\section*{Spin-projected UHF as a polynomial of double excitations}

\subsection*{Premises and conventions}

Consider $2o$ electrons in a finite basis of $o+v$ orthonormal spatial orbitals, with a Hamiltonian $H$ that contains no spin operators. The operators $c^\dagger_{p\mu}$ and $c_{p\mu}$ create and annihilate an electron in orbital $p$ with spin $\mu=\uparrow,\downarrow$. The reference is the closed-shell, restricted Hartree--Fock (RHF) determinant
\begin{equation}
|0\rangle=\prod_{i=1}^{o}c^\dagger_{i\uparrow}c^\dagger_{i\downarrow}\,|\mathrm{vac}\rangle .
\end{equation}
The indices $i,j$ run over its $o$ occupied orbitals, $a,b$ over the $v$ virtual orbitals, and $p,q$ over both sets. With $\hbar=1$ and the Pauli matrices $\sigma_k$, $k=x,y,z$, the total spin and the spin-summed excitation operators are
\begin{equation}
S_k=\frac12\sum_{p}\sum_{\mu\nu}(\sigma_k)_{\mu\nu}\,c^\dagger_{p\mu}c_{p\nu},
\qquad
E_{ai}=\sum_\mu c^\dagger_{a\mu}c_{i\mu}.
\end{equation}
Every orbital of the reference is doubly occupied or empty, so $S_k|0\rangle=0$.

Let $|\Phi\rangle$ be a determinant of unrestricted Hartree--Fock (UHF) form, with $o$ electrons of spin up in one set of spatial orbitals and $o$ electrons of spin down in another. We require $\langle0|\Phi\rangle\neq0$ and choose the intermediate normalisation $\langle0|\Phi\rangle=1$. The state to be studied is
\begin{equation}
|\Psi\rangle=P|\Phi\rangle ,
\end{equation}
where $P$ is the orthogonal projector onto total spin $S=0$. When the orbitals of $|\Phi\rangle$ are chosen to minimise the energy of $|\Psi\rangle$, the result is called the spin-projected UHF (SUHF) state. We shall write $|\Psi\rangle$, for any such $|\Phi\rangle$, as spin-free excitations acting on $|0\rangle$.

\subsection*{Thouless form of the determinant}

Collect the expansion coefficients of the occupied orbitals of spin $\mu$ in $|\Phi\rangle$ as the columns of a matrix. It consists of an $o\times o$ block $C^\mu_{\mathrm{occ}}$ on the occupied orbitals of the reference and a $v\times o$ block $C^\mu_{\mathrm{vir}}$ on the virtual ones. The overlap $\langle0|\Phi\rangle$ is proportional to $\det C^\uparrow_{\mathrm{occ}}\det C^\downarrow_{\mathrm{occ}}$, so both square blocks are invertible. An invertible mixing of the occupied orbitals multiplies a determinant by a constant. We may therefore multiply each coefficient matrix from the right by $(C^\mu_{\mathrm{occ}})^{-1}$, which gives occupied orbitals with the creation operators
\begin{equation}
\tilde c^\dagger_{i\mu}=c^\dagger_{i\mu}+\sum_a t^\mu_{ai}\,c^\dagger_{a\mu},
\qquad
t^\mu=C^\mu_{\mathrm{vir}}\,(C^\mu_{\mathrm{occ}})^{-1}.
\end{equation}
Define $Z=\sum_{ai\mu}t^\mu_{ai}c^\dagger_{a\mu}c_{i\mu}$. The commutator $[Z,c^\dagger_{i\mu}]=\sum_a t^\mu_{ai}c^\dagger_{a\mu}$ commutes with $Z$, so the commutator expansion ends after its first-order term and $e^Zc^\dagger_{i\mu}e^{-Z}=\tilde c^\dagger_{i\mu}$. Since also $e^{-Z}|\mathrm{vac}\rangle=|\mathrm{vac}\rangle$, we obtain Thouless's theorem in the form
\begin{equation}
|\Phi\rangle=\prod_i\tilde c^\dagger_{i\uparrow}\tilde c^\dagger_{i\downarrow}|\mathrm{vac}\rangle=e^{Z}|0\rangle .
\end{equation}

Split the amplitudes into a part common to both spins and a part of opposite sign,
\begin{equation}
t_{ai}=\tfrac12\,(t^\uparrow_{ai}+t^\downarrow_{ai}),
\qquad
u_{ai}=\tfrac12\,(t^\uparrow_{ai}-t^\downarrow_{ai}),
\end{equation}
and introduce
\begin{equation}
T_1=\sum_{ai}t_{ai}E_{ai},
\qquad
U_k=\sum_{ai}u_{ai}\sum_{\mu\nu}(\sigma_k)_{\mu\nu}\,c^\dagger_{a\mu}c_{i\nu}.
\label{eq:TU}
\end{equation}
Because $\sigma_z=\mathrm{diag}(1,-1)$, we have $Z=T_1+U_z$. The operators $U_x$ and $U_y$ are absent from $Z$; they carry the same spatial amplitudes as $U_z$ and will be generated by spin rotations.

All these operators are built from the $c^\dagger_{a\mu}$ and the $c_{i\nu}$. No orbital is both occupied and virtual, so any two of these fermion operators anticommute, and products of two of them commute with each other. Hence
\begin{equation}
[T_1,U_k]=0,\qquad [U_k,U_l]=0,
\label{eq:commute}
\end{equation}
and the exponential factorises:
\begin{equation}
|\Phi\rangle=e^{T_1}e^{U_z}|0\rangle .
\label{eq:Phi}
\end{equation}

\subsection*{Behaviour under spin rotations}

For a $2\times2$ matrix $M$, let $U[M]$ be the operator $U_k$ of Eq.~\eqref{eq:TU} with $M$ in place of $\sigma_k$. The anticommutation relations give
\begin{equation}
[c^\dagger_{p\kappa}c_{p\lambda},\,c^\dagger_{a\mu}c_{i\nu}]
=\delta_{pa}\delta_{\lambda\mu}\,c^\dagger_{a\kappa}c_{i\nu}
-\delta_{pi}\delta_{\kappa\nu}\,c^\dagger_{a\mu}c_{i\lambda}.
\end{equation}
On summing with the coefficients of $S_k$ and $U[M]$, the first term produces the matrix product $\sigma_kM/2$ and the second the product $M\sigma_k/2$, so that
\begin{equation}
\big[S_k,U[M]\big]=U\big[\tfrac12(\sigma_kM-M\sigma_k)\big].
\label{eq:SU}
\end{equation}
The operator $T_1$ has the same structure with the unit matrix for $M$. Consequently
\begin{equation}
[S_k,T_1]=0,\qquad [S_k,U_l]=\mathrm{i}\sum_m\epsilon_{klm}U_m :
\end{equation}
$T_1$ is a spin scalar, and $\mathbf U=(U_x,U_y,U_z)$ is a spin vector, or triplet operator.

A spin rotation with Euler angles $\Omega=(\varphi,\theta,\gamma)$ is
\begin{equation}
\mathcal R(\Omega)=e^{-\mathrm{i}\varphi S_z}e^{-\mathrm{i}\theta S_y}e^{-\mathrm{i}\gamma S_z}.
\end{equation}
Applying Eq.~\eqref{eq:SU} to each term of the commutator expansion shows that $\mathcal R\,U[M]\,\mathcal R^{-1}=U[\rho M\rho^{-1}]$, where $\rho$ is the same product of exponentials with $\sigma_k/2$ in place of $S_k$. For $M=\sigma_z$ the rotation through $\gamma$ has no effect. The rotation through $\theta$ turns $\sigma_z$ into $\sigma_z\cos\theta+\sigma_x\sin\theta$, and that through $\varphi$ turns $\sigma_x$ into $\sigma_x\cos\varphi+\sigma_y\sin\varphi$. Thus
\begin{equation}
\mathcal R\,U_z\,\mathcal R^{-1}=\mathbf n\cdot\mathbf U,
\qquad
\mathbf n=(\sin\theta\cos\varphi,\ \sin\theta\sin\varphi,\ \cos\theta).
\end{equation}
The rotation commutes with $T_1$ and leaves $|0\rangle$ unchanged, so Eq.~\eqref{eq:Phi} becomes
\begin{equation}
\mathcal R(\Omega)|\Phi\rangle=e^{T_1}e^{\mathbf n\cdot\mathbf U}|0\rangle .
\label{eq:rotated}
\end{equation}

\subsection*{Projection as an average over directions}

An even number of electrons has integer total spin. Within a multiplet of spin $S$ the matrix of $\mathcal R(\Omega)$ is the Wigner matrix $\mathcal D^S(\Omega)$, and $\mathcal D^0=1$. By the orthogonality theorem for these matrices, the average of any element of $\mathcal D^S$ over the rotation group vanishes for $S\neq0$, and it equals one for $S=0$. The group average of $\mathcal R$ is therefore the singlet projector:
\begin{equation}
P=\frac1{8\pi^2}\int_0^{2\pi}\!d\varphi\int_0^\pi\!\sin\theta\,d\theta\int_0^{2\pi}\!d\gamma\;\mathcal R(\Omega).
\end{equation}
The right side of Eq.~\eqref{eq:rotated} does not depend on $\gamma$, whose integral gives $2\pi$. What remains is an average over the unit sphere,
\begin{equation}
|\Psi\rangle=e^{T_1}\,\overline{e^{\mathbf n\cdot\mathbf U}}\,|0\rangle,
\qquad
\overline{f}=\frac1{4\pi}\int_0^{2\pi}\!d\varphi\int_0^\pi\!\sin\theta\,d\theta\,f(\mathbf n).
\label{eq:average}
\end{equation}

Each factor $\mathbf n\cdot\mathbf U$ moves one electron from an occupied to a virtual spin orbital. There are $2o$ of the former and $2v$ of the latter, so a product of more than $2\min(o,v)$ factors vanishes. The exponential is thus a finite sum and may be averaged term by term.

To find the averages, first replace $\mathbf U$ by an ordinary real vector $\mathbf b$. Taking the polar axis along $\mathbf b$ and writing $z$ for the cosine of the polar angle gives
\begin{equation}
\overline{(\mathbf n\cdot\mathbf b)^m}=\frac{|\mathbf b|^m}{2}\int_{-1}^{1}z^m\,dz ,
\end{equation}
that is,
\begin{equation}
\overline{(\mathbf n\cdot\mathbf b)^{2r+1}}=0,
\qquad
\overline{(\mathbf n\cdot\mathbf b)^{2r}}=\frac{(\mathbf b\cdot\mathbf b)^r}{2r+1}.
\label{eq:moments}
\end{equation}
Both sides of these equations are polynomials in $b_x,b_y,b_z$. They agree for all real $\mathbf b$, so they agree coefficient by coefficient. An identity between polynomials remains true when commuting operators are substituted for the variables, and by Eq.~\eqref{eq:commute} the components of $\mathbf U$ commute. Equation~\eqref{eq:moments} therefore holds for $\mathbf U$, and
\begin{equation}
\overline{e^{\mathbf n\cdot\mathbf U}}
=\sum_{r\ge0}\frac{1}{(2r)!}\,\frac{(\mathbf U\cdot\mathbf U)^r}{2r+1}
=\sum_{r\ge0}\frac{(\mathbf U\cdot\mathbf U)^r}{(2r+1)!}.
\end{equation}
Here $\mathbf U\cdot\mathbf U=U_x^2+U_y^2+U_z^2$, with no adjoint taken. We give the term with $r=1$ its own symbol,
\begin{equation}
K_2=\tfrac16\,\mathbf U\cdot\mathbf U ,
\label{eq:K2}
\end{equation}
and recognise the series $\sinh x/x=\sum_r x^{2r}/(2r+1)!$ with $x^2=6K_2$. The result is
\begin{equation}
|\Psi\rangle=e^{T_1}F(K_2)|0\rangle,
\qquad
F(K_2)=\frac{\sinh\sqrt{6K_2}}{\sqrt{6K_2}}
=\sum_{r=0}^{\min(o,v)}\frac{6^r}{(2r+1)!}\,K_2^r ,
\label{eq:main}
\end{equation}
or, with the first coefficients written out,
\begin{equation}
|\Psi\rangle=e^{T_1}\Big(1+K_2+\frac3{10}K_2^2+\frac3{70}K_2^3+\cdots\Big)|0\rangle .
\label{eq:series}
\end{equation}
The closed form stands for the polynomial; since $\sinh x/x$ is even in $x$, no square root of an operator has to be formed.

The premises used for Eq.~\eqref{eq:main} are a closed-shell reference, a determinant with equal numbers of up and down electrons that overlaps it, and projection onto $S=0$. No stationarity condition has entered. The formula thus holds whether the amplitudes are optimised before the projection or after it. It also gives $\langle0|\Psi\rangle=1$, so the singlet component of such a determinant cannot vanish.

\subsection*{The double excitation in spin-free form}

The sum over Cartesian components in Eq.~\eqref{eq:K2} is done with the completeness relation of the Pauli matrices,
\begin{equation}
\sum_k(\sigma_k)_{\mu\nu}(\sigma_k)_{\kappa\lambda}=2\delta_{\mu\lambda}\delta_{\nu\kappa}-\delta_{\mu\nu}\delta_{\kappa\lambda}.
\end{equation}
It yields
\begin{equation}
\mathbf U\cdot\mathbf U=\sum_{ijab}u_{ai}u_{bj}
\Big(2\sum_{\mu\nu}c^\dagger_{a\mu}c_{i\nu}c^\dagger_{b\nu}c_{j\mu}-E_{ai}E_{bj}\Big).
\end{equation}
Interchanging $c_{i\nu}$ and $c_{j\mu}$ in the first term takes three transpositions of anticommuting operators, so the spin sum equals $-E_{aj}E_{bi}$. Renaming $i\leftrightarrow j$ in that term and dividing by six gives
\begin{equation}
K_2=\frac12\sum_{ijab}k^{ab}_{ij}\,E_{ai}E_{bj},
\qquad
k^{ab}_{ij}=-\frac13\big(u_{ai}u_{bj}+2u_{aj}u_{bi}\big).
\label{eq:amplitudes}
\end{equation}
Each $E_{ai}$ commutes with the total spin, so $K_2$ is a spin-free double-excitation operator, and every term of Eq.~\eqref{eq:series} is separately a singlet. The four-index amplitudes are fixed by the $ov$ numbers $u_{ai}$. They are even in $u$: the determinants with amplitudes $u$ and $-u$, which differ by an interchange of the up and down orbitals, have the same projection.

\subsection*{The implied cluster operator}

A coupled-cluster state is $e^T|0\rangle$ with $T=T_1+T_2+T_3+\cdots$, where the connected $m$-fold excitation $T_m$ moves $m$ electrons from occupied to virtual orbitals. The $m$-fold excited part of $e^T|0\rangle$ is $T_m|0\rangle$ plus products of lower $T_{m'}$. A state in intermediate normalisation therefore determines the $T_m$ uniquely, one rank after another.

For the projected state, write $F=1+Y$. A sufficiently high power of $Y$ vanishes, so $\ln F=Y-Y^2/2+Y^3/3-\cdots$ is a finite sum of commuting excitation operators, and $T=T_1+\ln F(K_2)$. Through third order in $K_2$ we have $Y^2=K_2^2+\frac35K_2^3$ and $Y^3=K_2^3$, whence
\begin{equation}
\ln F=K_2+\Big(\frac3{10}-\frac12\Big)K_2^2+\Big(\frac3{70}-\frac3{10}+\frac13\Big)K_2^3+\cdots .
\end{equation}
Since $K_2^r$ is a $2r$-fold excitation, sorting by rank gives
\begin{equation}
T_2=K_2,\qquad T_4=-\frac15K_2^2,\qquad T_6=\frac8{105}K_2^3,
\qquad T_3=T_5=\cdots=0 .
\label{eq:cluster}
\end{equation}
A cluster state truncated at doubles, with the same $T_1$ and $T_2$, has the coefficient $1/2$ in front of $K_2^2$ where Eq.~\eqref{eq:series} has $3/10$. The connected quadruples $T_4$ supply the difference. It follows that the projected state has the form $e^{T_1+T_2}|0\rangle$ if and only if $K_2^2|0\rangle=0$.

\subsection*{One electron pair and two electron pairs}

Take one occupied orbital, labelled 1, and one virtual orbital, labelled 2, with amplitudes $t$ and $u$. Define the pair excitation
\begin{equation}
D=c^\dagger_{2\uparrow}c_{1\uparrow}\,c^\dagger_{2\downarrow}c_{1\downarrow},
\qquad |D\rangle=D|0\rangle=c^\dagger_{2\uparrow}c^\dagger_{2\downarrow}|\mathrm{vac}\rangle .
\end{equation}
The triplet operators are
\begin{equation}
\begin{aligned}
U_x&=u\,(c^\dagger_{2\uparrow}c_{1\downarrow}+c^\dagger_{2\downarrow}c_{1\uparrow}),\\
U_y&=-\mathrm{i}u\,(c^\dagger_{2\uparrow}c_{1\downarrow}-c^\dagger_{2\downarrow}c_{1\uparrow}),\\
U_z&=u\,(c^\dagger_{2\uparrow}c_{1\uparrow}-c^\dagger_{2\downarrow}c_{1\downarrow}).
\end{aligned}
\end{equation}
A product that repeats a fermion operator vanishes, and $c^\dagger_{2\uparrow}c_{1\downarrow}c^\dagger_{2\downarrow}c_{1\uparrow}=-D$. Therefore
\begin{equation}
U_kU_l=-2u^2D\,\delta_{kl},\qquad K_2=-u^2D,\qquad K_2^2=0 .
\label{eq:pair}
\end{equation}
Equation~\eqref{eq:amplitudes} gives the same $K_2$, because $k^{22}_{11}=-u^2$ and $E_{21}^2=2D$. The series ends at $K_2$, and
\begin{equation}
|\Psi\rangle=e^{tE_{21}}(1-u^2D)|0\rangle=|0\rangle+tE_{21}|0\rangle+(t^2-u^2)|D\rangle .
\label{eq:onepair}
\end{equation}

Two such pairs provide an independent check of the coefficient $3/10$. Let pairs I and II occupy separate orbitals, with $T_1=0$ and $\mathbf U=\mathbf U_{\mathrm I}+\mathbf U_{\mathrm{II}}$, and let $K_{\mathrm I}=-u_{\mathrm I}^2D_{\mathrm I}$ and $K_{\mathrm{II}}=-u_{\mathrm{II}}^2D_{\mathrm{II}}$. Then
\begin{equation}
K_2=K_{\mathrm I}+K_{\mathrm{II}}+\tfrac13\,\mathbf U_{\mathrm I}\cdot\mathbf U_{\mathrm{II}}.
\end{equation}
In the square, terms with more than two excitations within one pair vanish. By Eq.~\eqref{eq:pair}, $(\mathbf U_{\mathrm I}\cdot\mathbf U_{\mathrm{II}})^2=\sum_{kl}(2K_{\mathrm I}\delta_{kl})(2K_{\mathrm{II}}\delta_{kl})=12K_{\mathrm I}K_{\mathrm{II}}$, so
\begin{equation}
K_2^2=\Big(2+\frac{12}{9}\Big)K_{\mathrm I}K_{\mathrm{II}}=\frac{10}{3}K_{\mathrm I}K_{\mathrm{II}}.
\end{equation}
The quadruply excited part of the unprojected determinant is $\frac14U_{\mathrm I,z}^2U_{\mathrm{II},z}^2|0\rangle=K_{\mathrm I}K_{\mathrm{II}}|0\rangle$. This is a closed-shell determinant, which $P$ leaves unchanged, and spin rotations do not mix excitation ranks. The coefficient of $K_2^2$ must then be $3/10$, as Eq.~\eqref{eq:series} states. The whole projected state is
\begin{equation}
|\Psi\rangle=\Big[(1+K_{\mathrm I})(1+K_{\mathrm{II}})+\tfrac13\,\mathbf U_{\mathrm I}\cdot\mathbf U_{\mathrm{II}}\Big]|0\rangle .
\end{equation}
When both amplitudes are nonzero it differs from the product of the separately projected pairs by the last term, in which two triplets are coupled to a singlet.

\subsection*{Minimal-basis H$_2$}

Place one real, normalised $s$ function on each proton, $\chi_A$ and $\chi_B$, at separation $R$ and with overlap $s$. In atomic units, and with real amplitudes, the problem is that of a single pair with the orbitals
\begin{equation}
\phi_{1,2}=\frac{\chi_A\pm\chi_B}{\sqrt{2(1\pm s)}} .
\end{equation}
Under inversion $\phi_1$ is even and $\phi_2$ is odd. The singlet $E_{21}|0\rangle$ is therefore odd and is not coupled to $|0\rangle$ by $H$, which is the RHF stationarity condition. For an even state, Eq.~\eqref{eq:onepair} requires $t=0$, and we adopt this value. The up and down orbitals of $|\Phi\rangle$ are then $\phi_1\pm u\phi_2$. With $w=u^2$,
\begin{equation}
|\Phi\rangle=|0\rangle+\sqrt2\,u\,|\mathrm T\rangle-w|D\rangle,
\qquad
|\Psi\rangle=(1+K_2)|0\rangle=|0\rangle-w|D\rangle ,
\end{equation}
where $|\mathrm T\rangle=2^{-1/2}(c^\dagger_{2\uparrow}c_{1\uparrow}-c^\dagger_{2\downarrow}c_{1\downarrow})|0\rangle$ is the normalised triplet with $S_z=0$. The singlet weight of the determinant is
\begin{equation}
W=\frac{\langle\Phi|P|\Phi\rangle}{\langle\Phi|\Phi\rangle}=\frac{1+w^2}{(1+w)^2}.
\label{eq:weight}
\end{equation}

Let $h_p$ be the diagonal elements of the one-electron Hamiltonian, and write the two-electron integrals in charge-density notation as $J_{pq}=(pp|qq)$ and $X=(12|12)$. The integral $X$ is the Coulomb interaction of the density $\phi_1\phi_2$ with itself and is positive. The Slater--Condon rules give $\langle0|H|D\rangle=X$ and the diagonal elements
\begin{equation}
\begin{aligned}
\mathcal E_0&=2h_1+J_{11}+1/R,\\
\mathcal E_D&=2h_2+J_{22}+1/R,\\
\mathcal E_{\mathrm T}&=h_1+h_2+J_{12}-X+1/R .
\end{aligned}
\end{equation}
The spin-free $H$ does not couple the triplet to the singlets. With the abbreviations $\mathcal E'=\mathcal E_{\mathrm T}-X$ and $\Delta=(\mathcal E_D-\mathcal E_0)/2$, the energy expectation values of the determinant and of its projection are
\begin{equation}
\mathcal E_\Phi(w)=\frac{\mathcal E_0+2w\mathcal E'+w^2\mathcal E_D}{(1+w)^2},
\qquad
\mathcal E_\Psi(w)=\frac{\mathcal E_0-2wX+w^2\mathcal E_D}{1+w^2}.
\label{eq:energies}
\end{equation}
Their derivatives are
\begin{equation}
\frac{d\mathcal E_\Phi}{dw}=\frac{2\,[(\mathcal E_D-\mathcal E')w-(\mathcal E_0-\mathcal E')]}{(1+w)^3},
\qquad
\frac{d\mathcal E_\Psi}{dw}=\frac{2\,(Xw^2+2\Delta w-X)}{(1+w^2)^2}.
\end{equation}
Provided $\mathcal E_D>\mathcal E'$, the unprojected energy has its minimum at $w=0$ if $\mathcal E_0\le\mathcal E'$, and otherwise at the UHF value
\begin{equation}
w_{\mathrm U}=\frac{\mathcal E_0-\mathcal E'}{\mathcal E_D-\mathcal E'} .
\label{eq:wU}
\end{equation}
The projected energy has the slope $-2X<0$ at $w=0$, so its minimum lies at nonzero $u$ for every finite $R$. The quadratic in its derivative has one positive root, which defines the SUHF state:
\begin{equation}
w_{\mathrm S}=\frac{\sqrt{\Delta^2+X^2}-\Delta}{X},
\qquad
\mathcal E_\Psi(w_{\mathrm S})=\mathcal E_0-Xw_{\mathrm S}=\mathcal E_0+\Delta-\sqrt{\Delta^2+X^2}.
\label{eq:wS}
\end{equation}
The energy follows by inserting $2\Delta w_{\mathrm S}=X(1-w_{\mathrm S}^2)$ into Eq.~\eqref{eq:energies}. It is the lower eigenvalue of the $2\times2$ matrix with diagonal elements $\mathcal E_0,\mathcal E_D$ and off-diagonal element $X$. Since $|0\rangle$ and $|D\rangle$ span the even singlets, SUHF coincides here with full configuration interaction for the lowest state of that symmetry. Since $K_2^2=0$, the same state is also the coupled-cluster state $e^{T_2}|0\rangle$ with $T_2=-w_{\mathrm S}D$.

\subsection*{Numerical illustration}

As a model basis take one Gaussian on each proton, $\chi_A=(2\zeta/\pi)^{3/4}e^{-\zeta|\mathbf r-\mathbf R_A|^2}$ and likewise $\chi_B$, with the assumed exponent $\zeta=0.3\,a_0^{-2}$, and set $R=3\,a_0$, where $a_0$ is the Bohr radius. The numbers below belong to this model.

By the Gaussian product theorem, $\chi_A\chi_B$ is $s=e^{-\zeta R^2/2}$ times a normalised Gaussian density of exponent $2\zeta$ centred at the midpoint of the bond. Define
\begin{equation}
f_\eta(d)=\frac{\operatorname{erf}(\sqrt\eta\,d)}{d},\qquad f_\eta(0)=2\sqrt{\eta/\pi}.
\end{equation}
Such a density has the Coulomb potential $f_{2\zeta}(d)$ at distance $d$ from its centre, and two of them a distance $d$ apart have the interaction $f_\zeta(d)$. Together with the kinetic integrals, $3\zeta/2$ on one centre and $s\zeta(3-\zeta R^2)/2$ between the centres, this gives
\begin{equation}
\begin{aligned}
h_{AA}&=\tfrac32\zeta-f_{2\zeta}(0)-f_{2\zeta}(R),\\
h_{AB}&=s\,\big[\tfrac12\zeta(3-\zeta R^2)-2f_{2\zeta}(R/2)\big],\\
g_0&=(AA|AA)=f_\zeta(0),\qquad g_1=(AA|BB)=f_\zeta(R),\\
g_2&=(AA|AB)=s f_\zeta(R/2),\qquad g_3=(AB|AB)=s^2f_\zeta(0).
\end{aligned}
\end{equation}
Transformation to the orbitals $\phi_1$ (upper signs) and $\phi_2$ (lower signs) yields
\begin{equation}
\begin{aligned}
h_{1,2}&=\frac{h_{AA}\pm h_{AB}}{1\pm s},
&\qquad J_{11,22}&=\frac{g_0+g_1\pm4g_2+2g_3}{2(1\pm s)^2},\\
J_{12}&=\frac{g_0+g_1-2g_3}{2(1-s^2)},
&\qquad X&=\frac{g_0-g_1}{2(1-s^2)} .
\end{aligned}
\end{equation}
The overlap is $s=0.2592$. In hartree ($E_{\mathrm h}$), the matrix elements are $\mathcal E_0=-0.8558$, $\mathcal E_D=-0.4415$, $\mathcal E_{\mathrm T}=-0.8178$ and $X=0.1562$, so that $\mathcal E'=-0.9740$ and $\Delta=0.2072$. Both $\mathcal E_0$ and $\mathcal E_D$ exceed $\mathcal E'$, and Eq.~\eqref{eq:wU} applies. Equations~\eqref{eq:weight}, \eqref{eq:energies}, \eqref{eq:wU} and \eqref{eq:wS} give the following values.

\begin{center}
\begin{tabular}{lcccc}
\hline
Choice of $w$ & $w$ & $W$ & $\mathcal E_\Phi/E_{\mathrm h}$ & $\mathcal E_\Psi/E_{\mathrm h}$\\
\hline
RHF & $0$ & $1$ & $-0.8558$ & $-0.8558$\\
UHF, $w_{\mathrm U}$ & $0.2220$ & $0.703$ & $-0.8773$ & $-0.9025$\\
SUHF, $w_{\mathrm S}$ & $0.3347$ & $0.624$ & $-0.8742$ & $-0.9081$\\
\hline
\end{tabular}
\end{center}

Diagonalising $H$ in the space of all four determinants with $S_z=0$ gives the lowest eigenvalue $-0.9081\,E_{\mathrm h}$, equal to the SUHF energy. The correlation energy, measured from RHF, is $-0.0523\,E_{\mathrm h}$. The UHF determinant recovers 41\% of it, and the projection of that determinant recovers 89\%. Minimising after the projection increases $|u|$ from $0.471$ to $0.579$. This raises the energy of the unprojected determinant and lowers that of its singlet component, and the whole correlation energy of the model is then recovered by the single double excitation $K_2=-0.3347\,D$.

Minimising before and after the projection is compared in the figure, which shows the two energies of Eq.~\eqref{eq:energies} as functions of $w$ at $R=3\,a_0$ and $\zeta=0.3\,a_0^{-2}$. Both start from the RHF energy at $w=0$, but at $w_{\mathrm U}=0.2220$, where the determinant has its minimum, the energy of its singlet projection is still falling. The projected energy reaches its own minimum at $w_{\mathrm S}=0.3347$, where it touches the full configuration interaction value.

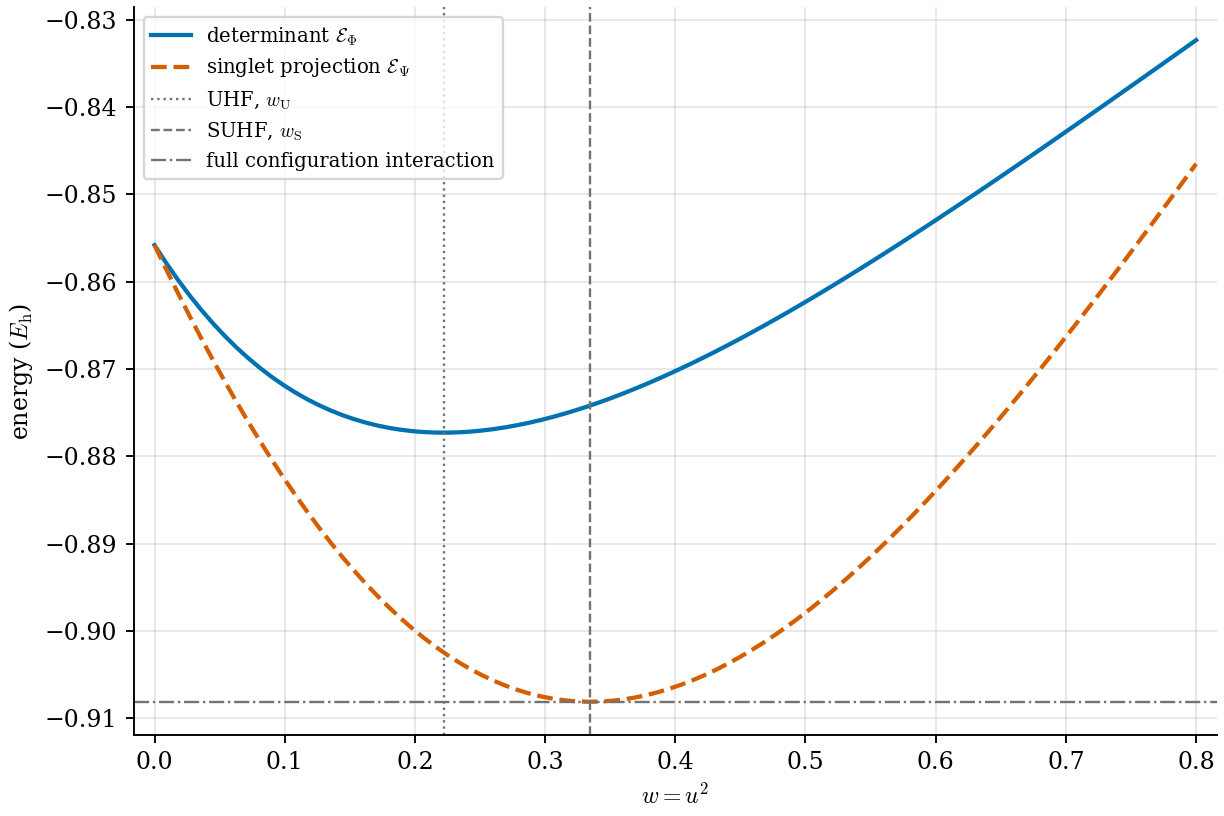

